\section{Row disturbance: the harmonic bound for greedy per-row counters}

A DRAM bank with one activation counter per row can defend itself against row disturbance by a greedy rule: after every $M$ activations, refresh the neighbours of the row with the highest count and reset that count. The rule does not hold the counts at $M$, because activations can be spread over many rows while each mitigation clears one. The following problem finds how high a count can rise and what disturbance threshold the cells must therefore have.

\subsection*{Problem}

In a model bank the activations are confined to a pool of $R=8192$ rows. The \emph{count} of a row is the number of its activations since its neighbours, the \emph{victims}, were last refreshed. The bank obeys the following premises.

\begin{enumerate}
\item At the start of each refresh window all victims are refreshed and all counts are set to zero.
\item A \emph{round} consists of $M=16$ activations followed by one mitigation. The mitigation selects the row with the highest count, refreshes its victims and sets its count to zero. It changes no other count and disturbs no row. Ties are broken by a fixed rule known to whoever chooses the activation pattern.
\item The disturbance is one-sided: each victim lies outside the pool and is disturbed by a single row of the pool. It loses data when the count of that row reaches the threshold $T$. The bank is \emph{safe} if no pattern brings any count to $T$.
\end{enumerate}

The assumed parameters of the model are a time $t_a=50$~ns per activation, a time $t_m=200$~ns per mitigation, a refresh window $t_W=32$~ms and a threshold $T=160$ activations. Counts are pure numbers, quoted in activations. In parts (a) to (c) use the \emph{fluid limit}, in which the $M$ activations of a round may be divided among the rows in arbitrary non-negative real shares.

\begin{enumerate}
\item[(a)] In each round the activations are spread evenly over the rows that have not yet been mitigated. Find the largest count reached and the time needed to reach it. What condition follows for a safe threshold?
\item[(b)] Show that no pattern reaches a higher count in the first $R$ rounds.
\item[(c)] Let the pattern fill the whole window and return to rows that have already been mitigated. Find the largest count, decide whether the bank is safe, and find the largest integer $M$ for which it is safe whatever the length of the window.
\item[(d)] Require whole activations, and give upper and lower bounds on the largest count that can be reached in the first $R$ rounds.
\end{enumerate}

\subsection*{Solution}

Without idle time a round lasts
\begin{equation}
\tau=Mt_a+t_m=16\times 50~\mathrm{ns}+200~\mathrm{ns}=1000~\mathrm{ns},
\label{eq:hb-tau}
\end{equation}
and the window holds
\begin{equation}
N=\frac{t_W}{\tau}=\frac{32~\mathrm{ms}}{1000~\mathrm{ns}}=32000
\label{eq:hb-N}
\end{equation}
rounds. Mitigations are triggered by the number of activations, so idle time reduces the number of rounds in the window and has no other effect. We take it to be zero.

No count falls between two mitigations. The largest count of a pattern therefore occurs just before a mitigation, and we write $p_k$ for the largest count in the pool just before the mitigation that ends round $k$. The harmonic numbers are
\begin{equation}
H_n=\sum_{i=1}^{n}\frac{1}{i},\qquad H_0=0.
\label{eq:hb-H}
\end{equation}

\subsubsection*{(a) Even spreading}

Call a row a survivor if it has not yet been mitigated. In the first round each of the $R$ rows receives $M/R$ activations, and one of them is then reset. In the second round each of the $R-1$ survivors receives $M/(R-1)$. At every stage the survivors share one positive count while the other rows stand at zero, so each mitigation removes one survivor. Round $k$ thus begins with $R-k+1$ survivors, and their common count just before its mitigation is
\begin{equation}
c_k=\frac{M}{R}+\frac{M}{R-1}+\dots+\frac{M}{R-k+1}=M\left(H_R-H_{R-k}\right).
\label{eq:hb-ck}
\end{equation}
As a check, the mitigation of round $k$ erases the count $c_k$. The term $M/n$ occurs in $n$ of the sums $c_1,\dots,c_R$, so the erased counts add up to $\sum_{n=1}^{R}n\,(M/n)=MR$, the number of activations issued.

In round $R$ a single survivor is left and receives all $M$ activations. Its count is then
\begin{equation}
c_R=MH_R .
\label{eq:hb-main}
\end{equation}
For large $R$ we use the standard inequality for the harmonic numbers,
\begin{equation}
0<H_R-\ln R-\gamma<\frac{1}{2R},
\label{eq:hb-euler}
\end{equation}
where $\gamma=0.5772$ is Euler's constant. It gives
\begin{equation}
c_R\simeq M(\ln R+\gamma),
\label{eq:hb-log}
\end{equation}
with an error below $M/(2R)$, which here is less than 0.001 activations. With the data,
\begin{equation}
c_R\simeq 16\times(9.011+0.577)=153.4\ \text{activations}.
\label{eq:hb-num}
\end{equation}
This is 9.59 times the number of activations between two mitigations. The pattern takes
\begin{equation}
R\tau=8192\times 1000~\mathrm{ns}=8.19~\mathrm{ms},
\label{eq:hb-time}
\end{equation}
which fits within the window. In the fluid limit a safe one-sided threshold must therefore satisfy
\begin{equation}
T>MH_R\qquad(N\ge R).
\label{eq:hb-necessary}
\end{equation}
The assumed threshold of 160 activations meets this necessary condition.

Equation~\eqref{eq:hb-ck} also shows when the count is gained. The first half of the rounds contributes $M(H_R-H_{R/2})=11.1$ activations, whereas the last $M$ rounds contribute $MH_M=54.1$ activations, or 35\,\% of the total. By Eq.~\eqref{eq:hb-log}, halving the pool lowers the peak by about $M\ln 2=11.1$ activations. By Eq.~\eqref{eq:hb-main}, halving $M$ halves it.

\subsubsection*{(b) An upper bound for every pattern}

Consider an arbitrary pattern. Let $a_j(k)$ be the mean of the $j$ largest counts just after the mitigation that ends round $k$, with $a_j(0)=0$. We relate these means in successive rounds.

Order the counts just before the mitigation of round $k$ as $y_1\ge y_2\ge\dots\ge y_R$, and take $1\le j\le R-1$. At the start of the round, the $j+1$ rows that now lead had a total count of at most $(j+1)\,a_{j+1}(k-1)$. During the round they received at most $M$ activations between them. Hence
\begin{equation}
y_1+y_2+\dots+y_{j+1}\le(j+1)\,a_{j+1}(k-1)+M .
\label{eq:hb-sum}
\end{equation}
The greedy rule replaces $y_1$ by zero, after which the $j$ largest counts are $y_2,\dots,y_{j+1}$. Removing the largest member of a set of numbers cannot raise their mean, so $a_j(k)$ is at most the mean of $y_1,\dots,y_{j+1}$. Dividing Eq.~\eqref{eq:hb-sum} by $j+1$ gives
\begin{equation}
a_j(k)\le a_{j+1}(k-1)+\frac{M}{j+1},\qquad 1\le j\le R-1 .
\label{eq:hb-step}
\end{equation}

No row gains more than $M$ in one round, so $p_k\le M+a_1(k-1)$. Each use of Eq.~\eqref{eq:hb-step} moves one round back in time and takes one more row into the mean. For $k\le R$ it can be used $k-1$ times:
\begin{equation}
p_k\le M+\frac{M}{2}+\dots+\frac{M}{k}+a_k(0)=MH_k .
\label{eq:hb-upper}
\end{equation}
Since $H_k$ increases with $k$, no count exceeds $MH_R$ in the first $R$ rounds. Even spreading reaches this bound and is therefore an optimal pattern over that interval. If the rows start from a common count $x_0$ instead of zero, then $a_k(0)=x_0$, and both the count reached in part (a) and the bound rise by $x_0$.

The derivation of Eq.~\eqref{eq:hb-upper} holds for any pool of at least $k$ rows. For a pool of $N$ or more rows, the largest count in a window is thus $MH_N=175.2$ activations, reached by even spreading over $N$ of the rows. A pattern on a smaller pool is also a pattern on a larger one, so this value bounds the count for every pool size.

\subsubsection*{(c) The whole window}

The given pool has $R<N$, and the additional rounds can be used to raise the level from which even spreading starts. For $k\ge R$, apply Eq.~\eqref{eq:hb-step} $R-2$ times to obtain
\begin{equation}
p_k\le MH_{R-1}+b_{k-R+1},\qquad b_l\equiv a_{R-1}(l).
\label{eq:hb-chain}
\end{equation}
After a mitigation at least one count is zero. The total of all $R$ counts then equals the total of the $R-1$ largest, so that $a_R(l)=(1-1/R)\,b_l$. Equation~\eqref{eq:hb-step} with $j=R-1$ becomes a closed recurrence,
\begin{equation}
b_l\le\left(1-\frac{1}{R}\right)b_{l-1}+\frac{M}{R},\qquad b_0=0 .
\label{eq:hb-rec}
\end{equation}
Written as $M-b_l\ge(1-1/R)(M-b_{l-1})$, it can be iterated directly:
\begin{equation}
b_l\le M\left[1-\left(1-\frac{1}{R}\right)^{l}\right].
\label{eq:hb-b}
\end{equation}
Inserting this in Eq.~\eqref{eq:hb-chain} gives $p_k\le P(k)$, where
\begin{equation}
P(k)=M\left[1+H_{R-1}-\left(1-\frac{1}{R}\right)^{k-R+1}\right],\qquad k\ge R .
\label{eq:hb-P}
\end{equation}
At $k=R$ the bracket is $H_{R-1}+1/R=H_R$, in agreement with parts (a) and (b).

A pattern in two phases reaches $P(k)$. Suppose that $R-1$ rows stand at a level $b<M$ and one row stands at zero. Give $b$ activations to the row at zero and share the remaining $M-b$ evenly among all $R$ rows. Every row then stands at $b+(M-b)/R$, which is again below $M$, and the mitigation returns one row to zero. This is Eq.~\eqref{eq:hb-rec} with equality. Repeat the step for $k-R+1$ rounds, starting from $b=0$. Then spend the remaining $R-1$ rounds on even spreading over the $R-1$ raised rows, which by part (a) adds $MH_{R-1}$.

Because $P(k)$ increases with $k$, the largest count in the window is
\begin{equation}
P(N)=16\times(1+9.588-0.055)=168.5\ \text{activations}.
\label{eq:hb-window}
\end{equation}
This exceeds $T=160$ activations, so in the fluid limit the model bank is not safe. Condition~\eqref{eq:hb-necessary} is necessary, but it is not sufficient when the window holds more rounds than the pool has rows.

The earliest round $k_*$ in which a victim can fail follows from $P(k)\ge T$. With $u=1+H_{R-1}-T/M=0.588$, this condition reads $(1-1/R)^{k-R+1}\le u$. Both sides lie between zero and one, so their logarithms are negative and
\begin{equation}
k_*=R-1+\left\lceil\frac{\ln u}{\ln(1-1/R)}\right\rceil=12540.
\label{eq:hb-kstar}
\end{equation}
Here $\lceil\,\cdot\,\rceil$ denotes rounding up to an integer, and $\lfloor\,\cdot\,\rfloor$ below denotes rounding down. Round $k_*$ ends at the time $k_*\tau=12.5$~ms, within the window of 32~ms.

As $k$ grows, $P(k)$ approaches from below the limit
\begin{equation}
P_\infty=M\left(1+H_{R-1}\right)=MH_R+M\left(1-\frac{1}{R}\right),
\label{eq:hb-limit}
\end{equation}
which is 169.4 activations for the given data. Returning to mitigated rows thus adds less than $M$ to the harmonic value, however long the window. The bank is safe for every window length if and only if $T\ge P_\infty$, so the largest admissible mitigation interval is
\begin{equation}
M_{\max}=\left\lfloor\frac{T}{1+H_{R-1}}\right\rfloor=\left\lfloor 15.11\right\rfloor=15\ \text{activations}.
\label{eq:hb-Mmax}
\end{equation}
With this interval every count stays below the limit~\eqref{eq:hb-limit}, which is then $P_\infty\simeq 158.8$ activations. The fraction of time spent on mitigation, $t_m/(Mt_a+t_m)$, rises from 20.0\,\% to 21.1\,\%.

Beyond round $k=R$ the largest count bends away from the harmonic curve $MH_k$ of a large pool and levels off towards $P_\infty$. The figure follows this count in the fluid limit to the end of the window, for a pool of $R=8192$ rows. With $M=16$ it crosses the threshold $T=160$ in round $k_*=12540$, whereas with $M=15$ it stays below the threshold throughout.

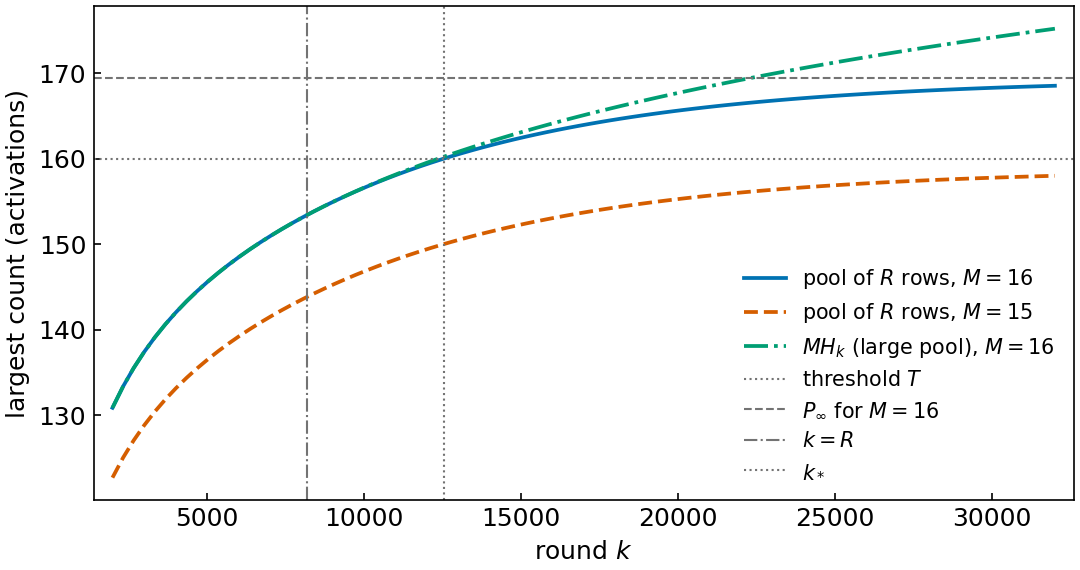

\subsubsection*{(d) Whole activations}

Return to $M=16$, and let $P_{\mathrm{int}}$ be the largest count attainable with whole activations in the first $R$ rounds. Every such pattern is also a fluid pattern, so the upper bounds of parts (b) and (c) still hold. In particular $P_{\mathrm{int}}\le\lfloor MH_R\rfloor$. The even shares $M/n$ of part (a) are not all integers, however, so a lower bound needs a pattern of its own.

Keep a working set of $n$ rows, initially the whole pool. In one \emph{sweep}, activate each row of the set once. This takes $\lceil n/M\rceil$ rounds, with any spare activations of the last round given to arbitrary rows. Each mitigation resets at most one member of the set. At the end of the sweep, discard $\lceil n/M\rceil$ members, including all that were reset. After $s$ sweeps, each of the $n_s$ remaining members has a count of at least $s$.

Put $q=1-1/M$. For integer $n$ we have $\lceil n/M\rceil\le(n+M-1)/M$, so $n_{s+1}\ge q\,n_s-q$. Adding $M-1=qM$ to both sides gives $n_{s+1}+M-1\ge q\,(n_s+M-1)$, and with $n_0=R$,
\begin{equation}
n_s\ge q^{s}(R+M-1)-(M-1).
\label{eq:hb-sweep}
\end{equation}
At least $M$ members therefore remain as long as $q^{s}(R+M-1)\ge 2M-1$. The largest number of sweeps that meets this condition is
\begin{equation}
L=\left\lfloor\frac{\ln\left[(R+M-1)/(2M-1)\right]}{-\ln q}\right\rfloor=86.
\label{eq:hb-L}
\end{equation}

After $L$ sweeps keep $M$ members and run $M$ further rounds. When $n$ members are left, give each of them $\lfloor M/n\rfloor$ activations and place the spare ones arbitrarily. After the mitigation discard one member, choosing the reset row if it belongs to the set. The last member gains
\begin{equation}
D=\sum_{n=1}^{M}\left\lfloor\frac{M}{n}\right\rfloor=50\ \text{activations}
\label{eq:hb-D}
\end{equation}
in this phase. The sweeps discarded one row per round, so the whole pattern takes $(R-n_L)+M\le R$ rounds. It follows that $L+D\le P_{\mathrm{int}}\le\lfloor MH_R\rfloor$, or
\begin{equation}
136\ \text{activations}\le P_{\mathrm{int}}\le 153\ \text{activations}.
\label{eq:hb-bracket}
\end{equation}
With whole activations and mitigation after every 16 of them, a one-sided threshold of 136 activations or less is therefore unsafe in this model. A threshold above 153 activations is safe during the first 8.19~ms of the window, and by Eq.~\eqref{eq:hb-window} a threshold above 168 activations is safe throughout it.